# Doping window and the doping-limit rule

A donor raises the Fermi level, and a raised Fermi level makes it cheaper to form native acceptors that take the electrons back. This page derives the Fermi energies at which the formation energies of the compensating vacancies vanish, the width of the window between them, and the upper bounds on the carrier densities that follow. It ends with a model AlGaN alloy.

## 1. Premises and conventions

The crystal is a compound MX with one M site and one X site per formula unit.

- **Killers.** Donors are compensated by the cation vacancy $V_M^{z-}$, acceptors by the anion vacancy $V_X^{z+}$, with the same integer $z\ge 1$. Each vacancy has this one charge state.
- **Equilibrium.** Vacancies, electrons and holes are in equilibrium at temperature $T$. All energies and band edges are those at $T$, and defect energies are free energies without the configurational part.
- **Sites.** Each sublattice has $N_s$ host sites per volume that can become vacant. The sites are independent, and $N_s$ does not depend on doping.
- **Dopants.** Shallow dopants are fully ionised, with density $N_D$ (donors) or $N_A$ (acceptors), and do not bind to vacancies.
- **Bands.** The band edges $E_c$ and $E_v$ are parabolic and isotropic, with masses $m_c$ and $m_v$ and spin degeneracy 2.
- **Energy scale.** $E_F$, $E_c$, $E_v$ and the pinning energies are measured on one scale, shared by all members of a material family.

Chemical potentials are written as deviations $\Delta\mu_M$ and $\Delta\mu_X$ from the elemental reference phases. Equilibrium with the compound requires

$$\Delta\mu_M+\Delta\mu_X=\Delta H_f<0, \tag{1}$$

where $\Delta H_f$ is the free energy of formation per formula unit at $T$. It equals the formation enthalpy when the entropy of formation is set to zero. Neither element precipitates if $\Delta\mu_M\le 0$ and $\Delta\mu_X\le 0$. With (1), the allowed range therefore runs from

- X-rich: $\Delta\mu_X=0,\ \Delta\mu_M=\Delta H_f$, to
- M-rich: $\Delta\mu_M=0,\ \Delta\mu_X=\Delta H_f$.

"Fixed stoichiometry" below means a fixed point in this range.

## 2. Formation energies and pinning energies

To form $V_M^{z-}$, one M atom goes to its reservoir, which adds $\mu_M$, and $z$ electrons come from the electron reservoir, which subtracts $zE_F$. To form $V_X^{z+}$, one X atom goes to its reservoir and $z$ electrons go to theirs. Collecting all terms that depend on neither $E_F$ nor $\Delta\mu$ in constants $A_M$ and $A_X$ gives

$$E_f[V_M]=A_M+\Delta\mu_M-zE_F,\qquad E_f[V_X]=A_X+\Delta\mu_X+zE_F. \tag{2}$$

The pinning energies are the Fermi energies at which these expressions vanish:

$$E_{\rm pin,n}=\frac{A_M+\Delta\mu_M}{z},\qquad E_{\rm pin,p}=-\frac{A_X+\Delta\mu_X}{z}. \tag{3}$$

Inserting (3) into (2) gives

$$E_f[V_M]=z\,(E_{\rm pin,n}-E_F),\qquad E_f[V_X]=z\,(E_F-E_{\rm pin,p}). \tag{4}$$

Both energies are positive exactly when $E_{\rm pin,p}<E_F<E_{\rm pin,n}$. This interval is the doping window.

## 3. Width and slide of the window

The Schottky energy is the cost of one $V_M^{z-}$ and one $V_X^{z+}$, far apart. Adding the two parts of (2) cancels $E_F$, and (1) removes the chemical potentials:

$$E_S=E_f[V_M]+E_f[V_X]=A_M+A_X+\Delta H_f. \tag{5}$$

Adding the two parts of (4) gives the same sum in terms of the pinning energies, so

$$\boxed{E_{\rm pin,n}-E_{\rm pin,p}=\frac{E_S}{z}} \tag{6}$$

at every fixed stoichiometry. The window is open if $E_S>0$, which is assumed from here on.

From X-rich to M-rich, $\Delta\mu_M$ rises by $|\Delta H_f|$ and $\Delta\mu_X$ falls by $|\Delta H_f|$. By (3), both pinning energies then move the same way:

$$E_{\rm pin}^{\text{M-rich}}-E_{\rm pin}^{\text{X-rich}}=+\frac{|\Delta H_f|}{z}\quad\text{for both n and p.} \tag{7}$$

The window slides rigidly upward. M-rich conditions thus give the highest n-type limit, and X-rich conditions give the lowest $E_{\rm pin,p}$, which favours p-type doping.

Two consequences concern the gap $E_g=E_c-E_v$. Both band edges fit into the window at one stoichiometry only if $E_S\ge zE_g$. If n-type material is made M-rich and p-type material X-rich, the distance between the two relevant pinning energies is $(E_S+|\Delta H_f|)/z$, by (6) and (7).

## 4. Donor densities that keep the Fermi level below the pinning energy

Charge neutrality keeps the Fermi level below $E_{\rm pin,n}$ for donor densities below a value $N_D^*$, which the following steps derive.

**Vacancy density.** A site is either filled, with weight 1, or vacant, with weight $e^{-u}$, where $u=E_f/kT$. Its partition sum is $\Xi=1+e^{-u}$, and the probability of a vacancy is $-\partial\ln\Xi/\partial u$. Hence

$$[V]=\frac{N_s}{1+e^{E_f/kT}}. \tag{8}$$

At $E_f=0$ half of the sublattice would be vacant.

**Electron density.** The parabolic band has the density of states

$$D(E)=\frac{1}{2\pi^2}\left(\frac{2m_c}{\hbar^2}\right)^{3/2}\sqrt{E-E_c}.$$

Multiplying by the Fermi function and substituting $\varepsilon=(E-E_c)/kT$ gives

$$n(E_F)=N_c\,F_{1/2}\!\left(\frac{E_F-E_c}{kT}\right),\qquad N_c=2\left(\frac{m_c kT}{2\pi\hbar^2}\right)^{3/2}, \tag{9}$$

$$F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt\varepsilon\,d\varepsilon}{1+e^{\varepsilon-\eta}}. \tag{10}$$

The factor $2/\sqrt\pi$ belongs to the convention used here for $F_{1/2}$. The same steps for holes give $p(E_F)=N_vF_{1/2}((E_v-E_F)/kT)$, where $N_v$ contains $m_v$.

**Neutrality.** With donors present, the charges balance when

$$g(E_F)\equiv n+z[V_M]-p-z[V_X]=N_D. \tag{11}$$

As $E_F$ rises, $n$ rises because the integrand of (10) rises at every $\varepsilon$, and $[V_M]$ rises because $E_f[V_M]$ falls. For the opposite reasons $p$ and $[V_X]$ fall. So $g$ is strictly increasing. It runs from $-\infty$ to $+\infty$, and (11) has exactly one solution.

That solution lies below $E_{\rm pin,n}$ exactly when $N_D<g(E_{\rm pin,n})$. At this energy $E_f[V_M]=0$ and, by (5), $E_f[V_X]=E_S$. The vacancy terms combine through

$$\frac12-\frac{1}{1+e^{\sigma}}=\frac12\tanh\frac{\sigma}{2},\qquad \sigma=\frac{E_S}{kT},$$

so the condition is

$$N_D<N_D^*=n(E_{\rm pin,n})-p(E_{\rm pin,n})+\frac{zN_s}{2}\tanh\frac{E_S}{2kT}. \tag{12}$$

For every donor density below $N_D^*$, the Fermi level stays below $E_{\rm pin,n}$.

A further acceptor-type defect does not raise the Fermi level at given $N_D$. It adds a term $h\ge0$ to the left side of (11), so the new solution satisfies $g=N_D-h\le N_D$. Since $g$ increases, the new Fermi level is no higher than the old one.

## 5. Upper bounds on the carrier densities

Because $n$ increases with $E_F$, condition (12) implies $n<n_{\max}$ with

$$\boxed{n_{\max}=N_c\,F_{1/2}\!\left(\frac{E_{\rm pin,n}-E_c}{kT}\right)} \tag{13}$$

For acceptors the balance is $-g(E_F)=N_A$. The left side decreases with $E_F$, so the Fermi level stays above $E_{\rm pin,p}$ if $N_A<-g(E_{\rm pin,p})$. Then $p<p_{\max}$ with

$$\boxed{p_{\max}=N_v\,F_{1/2}\!\left(\frac{E_v-E_{\rm pin,p}}{kT}\right)} \tag{14}$$

**A simpler bound.** Since $1/(1+e^{\varepsilon-\eta})<e^{\eta-\varepsilon}$ and $\int_0^\infty\sqrt\varepsilon\,e^{-\varepsilon}d\varepsilon=\sqrt\pi/2$, (10) gives $F_{1/2}(\eta)<e^{\eta}$. Therefore

$$n_{\max}<N_c\,e^{-(E_c-E_{\rm pin,n})/kT}. \tag{15}$$

**A sharper bound for known doping.** Suppose $p+z[V_X]\le n$ and $N_D<zN_s/2$. Then (11) gives $z[V_M]\le N_D$. Inserting (8) and (4) and solving for $E_F$ yields

$$E_{\rm pin,n}-E_F\ge\frac{kT}{z}\ln\!\left(\frac{zN_s}{N_D}-1\right). \tag{16}$$

**After cooling.** If the vacancies keep their number and charge during cooling and the donors stay ionised, neutrality keeps $n-p$ constant. The cooled crystal then has $n-p<n_{\max}$, with $n_{\max}$ still evaluated at the equilibration temperature $T$.

## 6. The doping-limit rule for a family

Now add the alignment premise: on the common energy scale, $E_{\rm pin,n}$ is the same for all members of the family, and so is $E_{\rm pin,p}$, at the stoichiometry considered. By (6), the members then share the value of $E_S/z$. If the alignment holds at both ends of the stoichiometry range, they also share $|\Delta H_f|/z$, by (7).

For equal $N_c$, the one quantity in (13) that differs between members is $E_c$. Since $F_{1/2}$ increases with its argument, the member with the lower $E_c$ has the larger $n_{\max}$. For equal $N_v$, (14) likewise gives the larger $p_{\max}$ to the member with the higher $E_v$. This is the rule:

> **Low $E_c$ favours n-type doping. High $E_v$ favours p-type doping.**

If the masses differ, the factors $N_c$ and $N_v$ must be compared as well.

## 7. Illustration: n-type limit of a model AlGaN alloy

Consider a model of Al$_x$Ga$_{1-x}$N in which the cations count as one species M and X is nitrogen. The parameters below are assumed, so the results belong to the model. Energies are measured from $E_c$ at $x=0$.

| Assumed quantity | Value |
|---|---|
| Vacancy charge number $z$ | 3 |
| Sites per sublattice $N_s$ | 4.5 × 10²² cm⁻³ |
| Masses $m_c$, $m_v$ (free-electron masses) | 0.25, 1.5 |
| $E_{\rm pin,n}$, M-rich, for all $x$ | 0.9 eV |
| Schottky energy $E_S$, for all $x$ | 7.5 eV |
| $\Delta H_f$, for all $x$ | −1.2 eV |
| Conduction band edge $E_c(x)=s\,x$, with $s$ | 1.8 eV |
| Valence band edge $E_v(x)=E_{v0}-s_v x$, with $E_{v0}$, $s_v$ | −3.4 eV, 0.8 eV |

The equilibration temperature is $T=$ 1300 K and the donor density is $N_D=$ 10²⁰ cm⁻³.

**Window.** Equation (6) gives a width of 2.50 eV. Equation (7) gives a slide of 0.400 eV, so $E_{\rm pin,n}$ is 0.500 eV under X-rich conditions.

**Validity.** In this model $E_v$ falls with $x$, and $p$ falls as $E_F$ rises. A lower bound on $N_D^*$ for all $x$ and both stoichiometries therefore follows from (12) by dropping $n$ and taking $p$ at $x=0$ and the X-rich $E_{\rm pin,n}$. It is 6.75 × 10²² cm⁻³, which exceeds $N_D$. The Fermi level stays below $E_{\rm pin,n}$ in every case below.

**Densities.** Equation (9) gives $N_c=$ 2.83 × 10¹⁹ cm⁻³. The table lists $n_{\max}$ from (13) and, in the last column, the electron density from the full neutrality equation (11) under M-rich conditions.

| $x$ | $E_c$ (eV) | $n_{\max}$, M-rich (cm⁻³) | $n_{\max}$, X-rich (cm⁻³) | $n$ at given $N_D$, M-rich (cm⁻³) |
|---|---|---|---|---|
| 0 | 0 | 4.94 × 10²⁰ | 2.14 × 10²⁰ | 1.00 × 10²⁰ |
| 0.25 | 0.450 | 1.85 × 10²⁰ | 3.04 × 10¹⁹ | 5.54 × 10¹⁹ |
| 0.5 | 0.900 | 2.17 × 10¹⁹ | 7.88 × 10¹⁷ | 2.46 × 10¹⁸ |
| 0.75 | 1.35 | 5.06 × 10¹⁷ | 1.43 × 10¹⁶ | 4.61 × 10¹⁶ |
| 1 | 1.8 | 9.17 × 10¹⁵ | 2.58 × 10¹⁴ | 8.30 × 10¹⁴ |

At $x=1$ the Fermi level lies at least 0.269 eV below $E_{\rm pin,n}$, by (16). Putting this bound into (9) gives $n\le$ 8.30 × 10¹⁴ cm⁻³, which agrees with the last entry of the table.

**Largest Al fraction.** Let the required electron density at $T$ be $n_t=$ 10¹⁸ cm⁻³. Solving $N_cF_{1/2}(\eta_t)=n_t$ gives $\eta_t=$ −3.33. Setting $n_{\max}=n_t$ in (13) then gives

$$x_{\max}=\frac{E_{\rm pin,n}-\eta_t kT}{s}.$$

The result is $x_{\max}=$ 0.707 under M-rich conditions and 0.485 under X-rich conditions. The difference is $|\Delta H_f|/(zs)=$ 0.222. Above $x_{\max}$, $E_c$ is higher and $n_{\max}$ is below $n_t$, so no donor density allowed by (12) reaches the required electron density in this model.

Both upper bounds fall with rising Al fraction, and they cross the required density $n_t$ at $x=$ 0.707 under M-rich and $x=$ 0.485 under X-rich conditions. The electron density from the full neutrality equation (11) under M-rich conditions stays below the M-rich bound throughout. The curves show $n_{\max}$ from (13) and this density against $x$, for $T=$ 1300 K and, in the neutrality equation, $N_D=$ 10²⁰ cm⁻³.

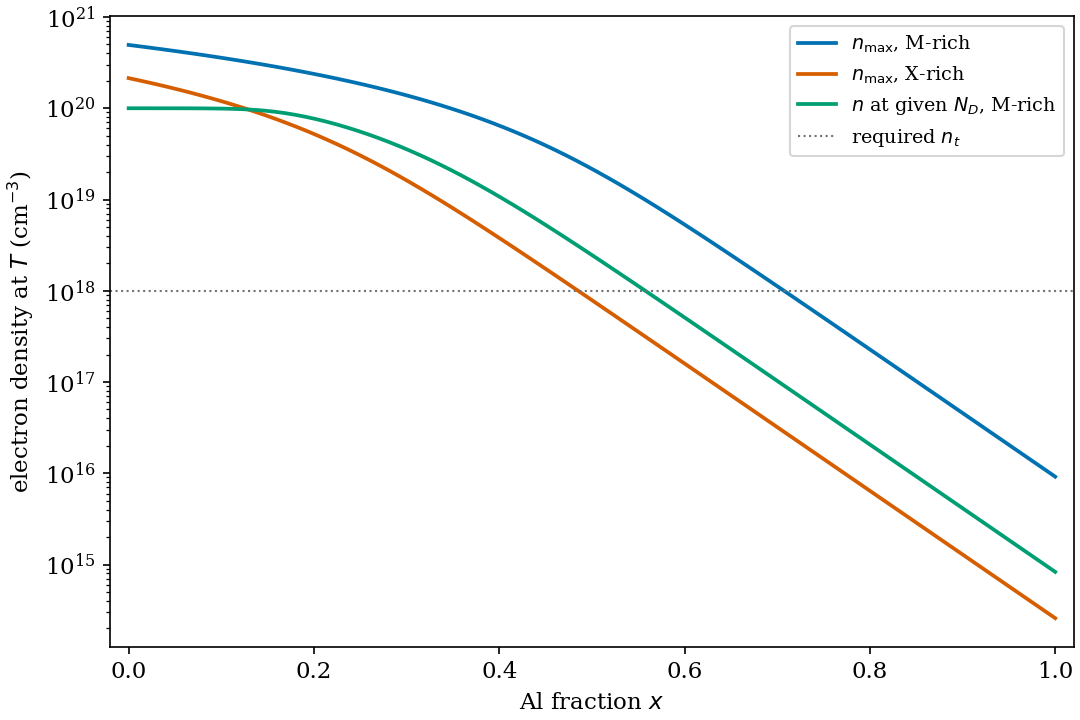

